# Metal loss of a compound under an X₂ beam: limits and scaling

## 1. Premises and balance

A solid MX decomposes by

$$\mathrm{MX(s)} \rightleftharpoons \mathrm{M(g)}+\tfrac12\,\mathrm{X_2(g)},\qquad K=p_\mathrm{M}\,p_{\mathrm{X_2}}^{1/2}.$$

Conventions and premises:

- $K$ is written with pressures, so its dimension is pressure$^{3/2}$. MX is pure, with unit activity. The gases are ideal.
- M and X₂ are the gas species counted. The surface carries no separate phase of M.
- $F$: X₂ molecules arriving per area and time. No M arrives, and emitted particles do not return.
- $J$: M atoms lost per area and time. The loss is steady and keeps the solid at composition MX.
- Condensation and evaporation coefficients are one. Each emitted flux equals the flux that the local equilibrium pressure would send onto the surface.

For a Maxwellian gas of pressure $p$ and particle mass $m$ that flux is $p/\sqrt{2\pi m k_BT}$. Hence

$$J=\frac{p_\mathrm{M}}{\sqrt{2\pi m_\mathrm{M}k_BT}},\qquad G=\frac{p_{\mathrm{X_2}}}{\sqrt{2\pi m_{\mathrm{X_2}}k_BT}},$$

where $G$ is the emitted X₂ flux.

Balance of X atoms: $2F$ arrive, $2G$ leave, and the solid gives up $J$. So $G=F+J/2$. Inserting both pressures into $K$ gives $J\sqrt{F+J/2}=k$, or

$$\boxed{J^2\left(F+\tfrac12J\right)=k^2,\qquad k=\frac{K}{(2\pi k_BT)^{3/4}\,m_\mathrm{M}^{1/2}\,m_{\mathrm{X_2}}^{1/4}}}$$

For $J\ge0$ the left side rises strictly from zero without bound. There is one positive root. Since $F+J/2>F$ for $F>0$,

$$J<\frac{k}{\sqrt F}.$$

## 2. Dimensional analysis

The six quantities $J,F,K,k_BT,m_\mathrm{M},m_{\mathrm{X_2}}$ contain three independent dimensions. Three groups remain; one choice is $J/F$, $k/F^{3/2}$ and $m_\mathrm{M}/m_{\mathrm{X_2}}$. The boxed balance removes the mass ratio as a separate argument: the masses act through $k$.

The loss without a beam sets the flux scale. At $F=0$,

$$J_0=(2k^2)^{1/3}.$$

With $j=J/J_0$ and $\varphi=F/J_0$,

$$j^3+2\varphi j^2=1 .$$

Let $w=F/(F+J/2)$ be the beam's share of the X₂ supply. Then $J^2F=wk^2$, that is $2\varphi j^2=w$, and the cubic gives

$$j=(1-w)^{1/3},\qquad 2\varphi=\frac{w}{(1-w)^{2/3}},\qquad 0\le w<1.$$

This pair is the whole curve in parametric form. As $w$ rises, $\varphi$ rises and $j$ falls.

## 3. Weak beam: $F\ll J_0$

For small $w$, $2\varphi=w+\tfrac23w^2+\dots$, so $w=2\varphi-\tfrac83\varphi^2+\dots$. Put this into $j=1-\tfrac13w-\tfrac19w^2-\dots$:

$$j=1-\tfrac23\varphi+\tfrac49\varphi^2+O(\varphi^3),$$

$$J=J_0-\tfrac23F+\frac{4F^2}{9J_0}+\dots$$

To first order, each arriving X₂ molecule retains two thirds of an M atom.

## 4. Strong beam: $F\gg J_0$

Let $q=J\sqrt F/k$, the ratio of the loss to its bound. Then $q=\sqrt w$. Dividing the boxed balance by $k^2$ gives

$$q^2+e\,q^3=1,\qquad e=\frac{k}{2F^{3/2}}.$$

Set $q=1+ae+be^2+\dots$. Order $e$: $2a+1=0$. Order $e^2$: $a^2+2b+3a=0$. So $a=-\tfrac12$, $b=\tfrac58$, and

$$J=\frac{k}{\sqrt F}\left[1-\frac{k}{4F^{3/2}}+\frac{5k^2}{32F^3}+\dots\right].$$

The bound is approached as $F\to\infty$ at fixed $k$. In its leading form, halving $J$ takes four times the beam.

## 5. Crossover

The two leading forms, $J_0$ and $k/\sqrt F$, meet at

$$F_c=\tfrac12J_0=\left(\tfrac14k^2\right)^{1/3},\qquad\text{equivalently } k=2F^{3/2}.$$

There the beam equals the X₂ flux that the solid emits in free loss. With $2\varphi=1$ the cubic reads $j^3+j^2=1$, with root $j_c=$ 0.7549.

This is the lowest ratio of $J$ to the smaller of the two forms. Below $F_c$ the ratio is $j$, which falls with $F$; above $F_c$ it is $\sqrt w$, which rises with $F$.

How far does the actual loss fall below the two leading forms as the beam takes over? The plot shows $J/J_0$ from the cubic against $F/J_0$, with both forms in the same scaling, so that no other parameter has to be fixed. The curve leaves the level $J_0$, passes 24.5 % below the meeting point at $F_c$, and then approaches $k/\sqrt F$ from below.

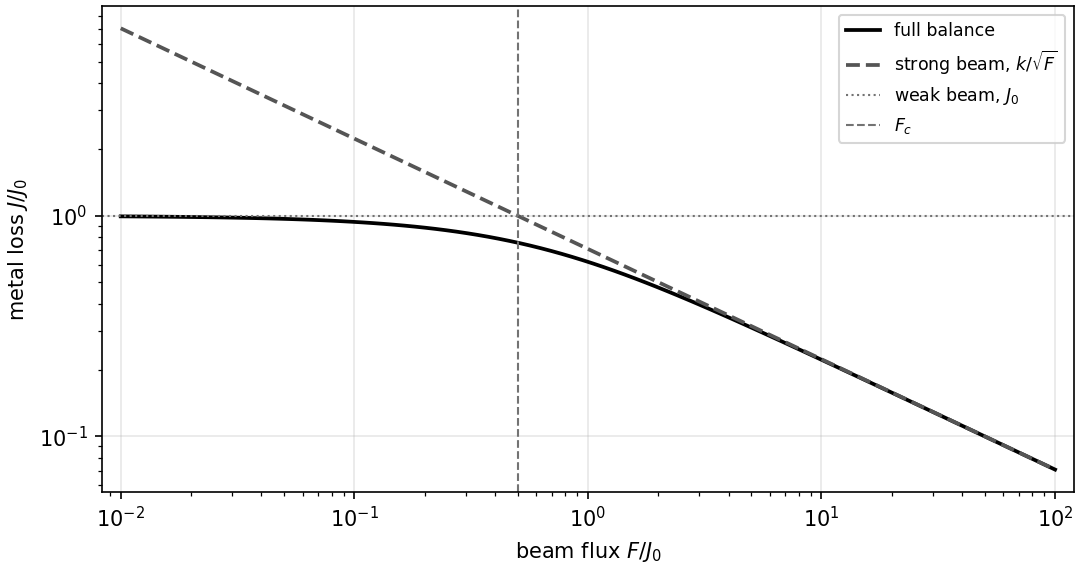

Width of the crossover, for a tolerance of 1 %:

- $J_0$ meets the tolerance for $F/J_0\le$ 0.0152, from $2\varphi=(1-j^3)/j^2$.
- $k/\sqrt F$ meets it for $F/J_0\ge$ 6.67, from the parametric form with $\sqrt w$ set to one minus the tolerance.

## 6. Local exponents

Differentiate the logarithm of the balance:

$$2\,d\ln J+w\,d\ln F+(1-w)\,d\ln J=2\,d\ln k .$$

Therefore

$$\frac{\partial\ln J}{\partial\ln F}=-\frac{w}{3-w},\qquad \frac{\partial\ln J}{\partial\ln k}=\frac{2}{3-w}.$$

| Exponent of $J$ in | weak beam, $w\to0$ | strong beam, $w\to1$ |
|---|---|---|
| $F$ | $0$ | $-1/2$ |
| $K$ | $2/3$ | $1$ |
| $m_\mathrm{M}$ | $-1/3$ | $-1/2$ |
| $m_{\mathrm{X_2}}$ | $-1/6$ | $-1/4$ |

For temperature, let $h_K$ be the decomposition enthalpy per M atom, taken as constant. The van 't Hoff law gives $d\ln K/dT=h_K/(k_BT^2)$. At fixed $F$ the apparent activation energy is

$$E=k_BT^2\frac{\partial\ln J}{\partial T}=\frac{2}{3-w}\left(h_K-\tfrac34k_BT\right).$$

## 7. Regimes of each parameter

Name the two corrected forms

$$W=J_0-\tfrac23F,\qquad S=\frac{k}{\sqrt F}-\frac{k^2}{4F^2}.$$

With the other parameters fixed and $F>0$:

| Parameter | small | large | crossover |
|---|---|---|---|
| $F$ | $W$ | $S$ | $(k^2/4)^{1/3}$ |
| $K$ | $S$ | $W$ | $2F^{3/2}(2\pi k_BT)^{3/4}m_\mathrm{M}^{1/2}m_{\mathrm{X_2}}^{1/4}$ |
| $m_\mathrm{M}$ | $W$ | $S$ | $K^2/[4F^3(2\pi k_BT)^{3/2}m_{\mathrm{X_2}}^{1/2}]$ |
| $m_{\mathrm{X_2}}$ | $W$ | $S$ | $K^4/[16F^6(2\pi k_BT)^3m_\mathrm{M}^2]$ |
| $T$ | $S$ | $W$ | $k(T_c)=2F^{3/2}$ |

The row for $T$ refers to the range $k_BT<\tfrac43h_K$, where $k$ rises with $T$. Its large side requires that $k$ passes well above $2F^{3/2}$ inside this range.

## 8. Limit set by liquid metal

The premise of no separate M phase restricts $J$. Let $p_\mathrm{M}^s$ and $p_{\mathrm{X_2}}^s$ be the pressures at which MX coexists with M-rich liquid, and $J_s$, $G_s$ the corresponding fluxes. The same $K$ holds there, so $k=J_s\sqrt{G_s}$.

A surface free of stable liquid needs $J\le J_s$. Because the left side of the balance rises with $J$, this means $J_s^2(F+J_s/2)\ge k^2$, or

$$F\ge F_s=G_s-\tfrac12J_s .$$

If $2G_s\le J_s$, even free loss meets the condition. If $2G_s>J_s$, a beam of at least $F_s$ is needed, and the part of the curve below $F_s$ is excluded.

Take constant enthalpies $h_\mathrm{M}$ per M atom and $h_\mathrm{X}$ per X₂ molecule for the two coexistence pressures:

$$p_i^s(T)=p_i^s(T_r)\exp\left[-\frac{h_i}{k_B}\left(\frac1T-\frac1{T_r}\right)\right],\qquad h_K=h_\mathrm{M}+\tfrac12h_\mathrm{X}.$$

Here $i$ stands for M or X₂, with $h_{\mathrm{X_2}}=h_\mathrm{X}$. Setting $2G_s=J_s$ gives the temperature $T_*$ that ends liquid-free free loss when $h_\mathrm{X}>h_\mathrm{M}$:

$$\frac1{T_*}=\frac1{T_r}+\frac{k_B}{h_\mathrm{X}-h_\mathrm{M}}\ln\left[\frac{2p_{\mathrm{X_2}}^s(T_r)}{p_\mathrm{M}^s(T_r)}\sqrt{\frac{m_\mathrm{M}}{m_{\mathrm{X_2}}}}\right].$$

## 9. Numbers: model indium phosphide under P₂

Masses: 114.8 amu for In and 61.95 amu for P₂. The thermochemical inputs are assumed, so the results below belong to the model:

- $T_r=$ 750 K, with assumed coexistence pressures 10⁻⁶ Pa of In and 10⁻⁶ Pa of P₂.
- Assumed enthalpies $h_\mathrm{M}=$ 2.4 eV and $h_\mathrm{X}=$ 3.2 eV; hence $h_K=$ 4 eV.

The model gives $T_*=$ 694 K. Free loss without liquid is therefore allowed at 650 K and excluded at 750 K.

| Quantity, cm⁻² s⁻¹ | 650 K | 750 K |
|---|---|---|
| $J_0$ | 2.36 × 10⁹ | 1.25 × 10¹² (formal) |
| $F_c$ | 1.18 × 10⁹ | 6.27 × 10¹¹ (formal) |
| least beam without liquid | 0 | 7.73 × 10¹¹ |

“Formal” marks values of the liquid-free equation inside its excluded range.

Solving the cubic for chosen beams, with fluxes in cm⁻² s⁻¹:

| $T$, K | $F$ | $F/J_0$ | $J$ | $k/\sqrt F$ | $w$ |
|---|---|---|---|---|---|
| 650 | 10⁸ | 0.0424 | 2.29 × 10⁹ | 8.10 × 10⁹ | 0.0802 |
| 650 | 10⁹ | 0.424 | 1.85 × 10⁹ | 2.56 × 10⁹ | 0.520 |
| 650 | 10¹⁰ | 4.24 | 7.94 × 10⁸ | 8.10 × 10⁸ | 0.962 |
| 750 | 10¹² | 0.798 | 8.34 × 10¹¹ | 9.93 × 10¹¹ | 0.706 |
| 750 | 10¹³ | 7.98 | 3.12 × 10¹¹ | 3.14 × 10¹¹ | 0.985 |
| 750 | 10¹⁴ | 79.8 | 9.93 × 10¹⁰ | 9.93 × 10¹⁰ | 1.00 |

All six rows satisfy the liquid condition.

Readings from the model:

- At 750 K and $F=$ 10¹³ cm⁻² s⁻¹, the first correction lowers the strong-beam form by 0.785 %.
- For $F=$ 10⁹ cm⁻² s⁻¹ the temperature crossover lies at $T_c=$ 648 K, below $T_*$. Cooling from there leads towards $S$.
- At 650 K and the same beam, $E=$ 3.19 eV. The weak and strong limits at this temperature are 2.64 eV and 3.96 eV.
- For $F=$ 10¹⁴ cm⁻² s⁻¹, heating from 750 K reaches the liquid boundary $F_s(T)=F$ at 826 K.